Firing period of a threshold-switch relaxation neuron

Student: A switch, a resistor and a capacitor are supposed to act as a neuron that fires at a steady rate. What exactly is the circuit?

Lecturer: A constant supply voltage V > 0 feeds a node through a load resistor RL. From that node to ground run two branches in parallel: a capacitor C and a threshold switch. Call the node voltage v(t). It is the voltage across the capacitor and across the switch.

Student: And the rules of the switch?

Lecturer: These are the premises.

1. The switch has two states. In the off state it is a resistor R_off, in the on state a resistor R_on, with R_off > R_on > 0.
2. It turns on when v rises to the threshold voltage Vth, and turns off when v falls to the hold voltage Vh, with 0 < Vh < Vth. Between these voltages it keeps its state.
3. Each change of state takes no time.
4. RL, C, V, Vth and Vh are constant, and the circuit has no other elements.
5. At t = 0 the capacitor is empty and the switch is off.

One firing is one turn-on event. The period T is the time between successive firings, and the rate is f = 1/T. The symbol ln is the natural logarithm.

Student: When the switch turns on, its resistance jumps. Why doesn't v jump too?

Lecturer: A jump in v would need an infinite current into C. The current into C is the load current minus the switch current, and both are finite. So v is continuous, and each state begins at the voltage where the previous one ended.

Student: Then write the equation for one state.

Lecturer: Let s stand for off or on. Kirchhoff's current law at the node gives

C dv/dt = (V − v)/RL − v/R_s.

Collect the terms in v:

C dv/dt = V/RL − v (R_s + RL)/(R_s RL).

Multiply by R_s RL/(R_s + RL):

τ_s dv/dt = V_s − v,

with V_s = V R_s/(R_s + RL) and τ_s = C R_s RL/(R_s + RL).

Student: I would have charged the capacitor toward V with time constant RL C. Why is that wrong here?

Lecturer: Because the switch conducts in both states. Set dv/dt = 0: the load and the switch then form a voltage divider, so the resting voltage is V_s, which is below V. As for the time constant, a change in v alters the current through both resistors, so their conductances add, and the parallel resistance appears in τ_s.

Student: Fine. Solve it.

Lecturer: The difference v − V_s obeys d(v − V_s)/dt = −(v − V_s)/τ_s. If a state begins at voltage v0, then after a time t in that state

v = V_s + (v0 − V_s) exp(−t/τ_s).

Now ask when v reaches a value v1. Setting v = v1 gives exp(−t/τ_s) = (V_s − v1)/(V_s − v0), hence

t = τ_s ln((V_s − v0)/(V_s − v1)).

Student: A logarithm will accept many arguments. When does this time mean anything?

Lecturer: When v1 lies strictly between v0 and V_s. The solution moves steadily from v0 toward V_s and does not reach V_s in a finite time. With v1 strictly in between, the two differences have the same sign and the first is larger in magnitude, so the logarithm is positive.

Student: Apply it to the off state, then.

Lecturer: After a turn-off the node stands at Vh and must climb to Vth. The target is V_off, so the climb succeeds if V_off > Vth. Its duration is

t_off = τ_off ln((V_off − Vh)/(V_off − Vth)).

Student: And if V_off equals Vth? That looks like just enough.

Lecturer: It is not enough. The node approaches Vth but does not arrive in a finite time. For V_off ≤ Vth, a node that starts at zero with the switch off stays below Vth, and the neuron never fires.

Student: Now the on state. The node must fall from Vth to Vh.

Lecturer: Its target is V_on, so the fall succeeds if V_on < Vh. The general formula gives ln((V_on − Vth)/(V_on − Vh)). Both differences are negative, so reverse the sign of each:

t_on = τ_on ln((Vth − V_on)/(Vh − V_on)).

Student: What if V_on is not below Vh?

Lecturer: Then v moves from Vth toward a target at or above Vh and stays above Vh at every finite time. The switch turns on once and remains on. You get one firing and no repetition.

Student: So with both conditions met, the period is the sum. But the first climb starts at zero, not at Vh. Doesn't that spoil the periodicity?

Lecturer: It changes the first delay. Putting v0 = 0 and v1 = Vth, the first firing comes at

t_first = τ_off ln(V_off/(V_off − Vth)).

From then on, each firing starts from the same voltage, Vth, with the switch newly on. The equations contain no other memory, so each following cycle repeats the one before. One cycle is a fall and a climb:

T = τ_off ln((V_off − Vh)/(V_off − Vth)) + τ_on ln((Vth − V_on)/(Vh − V_on)),

for V_off > Vth and V_on < Vh.

Student: Those conditions are hidden inside V_off and V_on. I turn a knob marked V. What do I have to do?

Lecturer: Define the divider fractions

a = R_off/(R_off + RL), b = R_on/(R_on + RL).

Then V_off = aV, V_on = bV, τ_off = a RL C and τ_on = b RL C. The conditions become V_min < V < V_max, with

V_min = Vth/a = Vth (1 + RL/R_off),
V_max = Vh/b = Vh (1 + RL/R_on).

Student: Nothing guarantees that V_min is the smaller one.

Lecturer: Correct, and that is a condition on the load. Write V_min < V_max and collect the terms in RL:

Vth − Vh < RL (Vh/R_on − Vth/R_off).

The left side is positive, so the bracket must be positive. That means the switch current just before turn-off, Vh/R_on, must exceed the switch current just before turn-on, Vth/R_off. If it does, the load must satisfy

RL > RL_min = (Vth − Vh)/(Vh/R_on − Vth/R_off).

From here on I take both requirements as met.

Student: Now the edges. Just above V_min the charging current at threshold shrinks in proportion to the excess voltage. Shouldn't the rate shrink in proportion too?

Lecturer: Let us calculate. Put V = V_min (1 + δ) with small δ > 0. Then V_off = Vth (1 + δ), and

t_off = τ_off ln((Vth − Vh + Vth δ)/(Vth δ))
= τ_off [ln(1/δ) + ln((Vth − Vh + Vth δ)/Vth)].

As δ → 0 the second logarithm tends to a finite value. So does t_on, because V_min lies below V_max. The term ln(1/δ) grows without bound. Dividing T by it and taking the limit gives

f ln(1/δ) → 1/τ_off as V falls to V_min.

Student: So the rate vanishes as the reciprocal of a logarithm. Where did my proportionality go?

Lecturer: The charging current is weak in the last stretch before Vth, but stronger earlier in the climb. The duration adds up dv/(V_off − v) over the whole climb, and that integral diverges as a logarithm. Compare f with δ itself:

f/δ = [f ln(1/δ)]/[δ ln(1/δ)].

The numerator tends to 1/τ_off and the denominator to zero from above, so f/δ grows without bound. The curve of f against V therefore leaves the lower edge with a vertical tangent.

Student: And at the top? More supply voltage means faster charging. I would expect the rate to be highest there.

Lecturer: The climb does get faster, but the fall gets slower, because V_on rises toward Vh. Put V = V_max (1 − δ). Then V_on = Vh (1 − δ), and

t_on = τ_on ln((Vth − Vh + Vh δ)/(Vh δ)).

This again contains τ_on ln(1/δ) plus a part that stays finite, while t_off stays finite. So

f ln(1/δ) → 1/τ_on as V rises to V_max.

The rate vanishes logarithmically at both edges, with τ_off governing the lower one and τ_on the upper one.

Student: If it is zero at both ends, there is a maximum between them. Could there be several?

Lecturer: There is one. Differentiate T with respect to V, using V_off = aV and V_on = bV:

dT/dV = RL C (Vth − Vh) [ b²/((Vth − bV)(Vh − bV)) − a²/((aV − Vh)(aV − Vth)) ].

Inside the window all four factors in the denominators are positive. As V rises, the factors with b shrink, so the first fraction grows. The factors with a grow, so the second fraction shrinks. The bracket therefore increases steadily. It runs from −∞ at V_min to +∞ at V_max, so it crosses zero once, and T has a single minimum.

Student: Can you find it without a numerical search? It looks like a quadratic.

Lecturer: The quadratic part cancels. Setting the bracket to zero gives

a² (Vth − bV)(Vh − bV) = b² (aV − Vh)(aV − Vth).

Both sides contain a²b²V². Remove it, and what remains is

a² Vth Vh − a²b (Vth + Vh) V = b² Vth Vh − a b² (Vth + Vh) V.

Collect terms:

(a² − b²) Vth Vh = a b (a − b)(Vth + Vh) V.

Since R_off > R_on, a − b is positive and may be divided out. The supply voltage for fastest firing is

V* = (1/a + 1/b) Vth Vh/(Vth + Vh).

With Vth/a = V_min and Vh/b = V_max this is

V* = (Vh V_min + Vth V_max)/(Vth + Vh).

Student: A weighted mean of the two edges. So it must lie inside the window.

Lecturer: Yes, since both weights are positive. And because Vth > Vh, the upper edge carries more weight, so V* lies above the middle of the window.

Student: Show me numbers. Take an NbO₂ crosspoint with a parasitic capacitance of 100 fF.

Lecturer: That capacitance is C, and I describe the crosspoint by the switch of our premises. The rest are assumed parameters of this model: Vth = 1.2 V, Vh = 0.8 V, R_off = 100 kΩ, R_on = 5 kΩ, RL = 20 kΩ and V = 2 V. The results belong to the model.

Student: Does it fire at all?

Lecturer: Check the load first. RL_min is 2.70 kΩ, and our load is larger. The window runs from V_min = 1.44 V to V_max = 4.00 V, and the supply lies inside it. The two targets are V_off = 1.67 V, above Vth, and V_on = 0.400 V, below Vh.

Student: Then the times.

Lecturer: The time constants are τ_off = 1.67 ns and τ_on = 0.400 ns. The durations follow:

t_off = 1.03 ns
t_on = 0.277 ns
T = t_off + t_on = 1.31 ns
f = 1/T = 0.764 firings per ns

The first firing, starting from an empty capacitor, comes at t_first = 2.12 ns.

Student: And if I want the fastest rate from the same parts?

Lecturer: Set the supply to V* = 2.98 V. The period drops to 0.886 ns, which gives 1.13 firings per ns. Raising the supply beyond V* slows this model neuron again, and at V_max it stops firing repeatedly.

The supply voltage V is varied inside the firing window, short of both edges, and the plot shows t_off, t_on and their sum T for fixed C = 100 fF, Vth = 1.2 V, Vh = 0.8 V, R_off = 100 kΩ, R_on = 5 kΩ and RL = 20 kΩ. As V rises, the climb gets shorter and the fall gets longer, so the period has its single minimum at V* = 2.98 V and grows toward either edge.

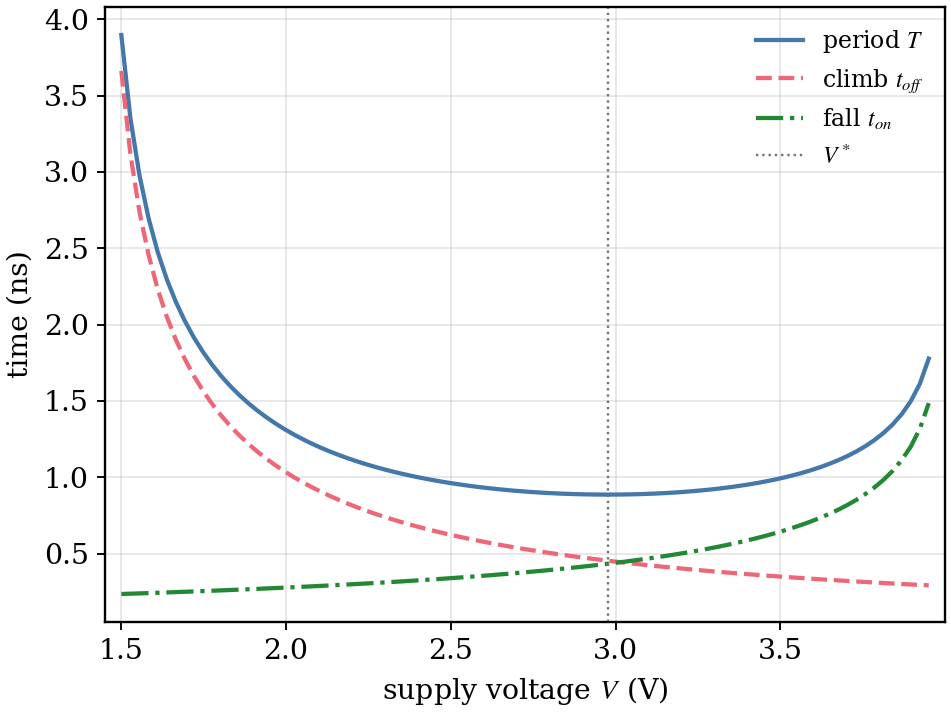

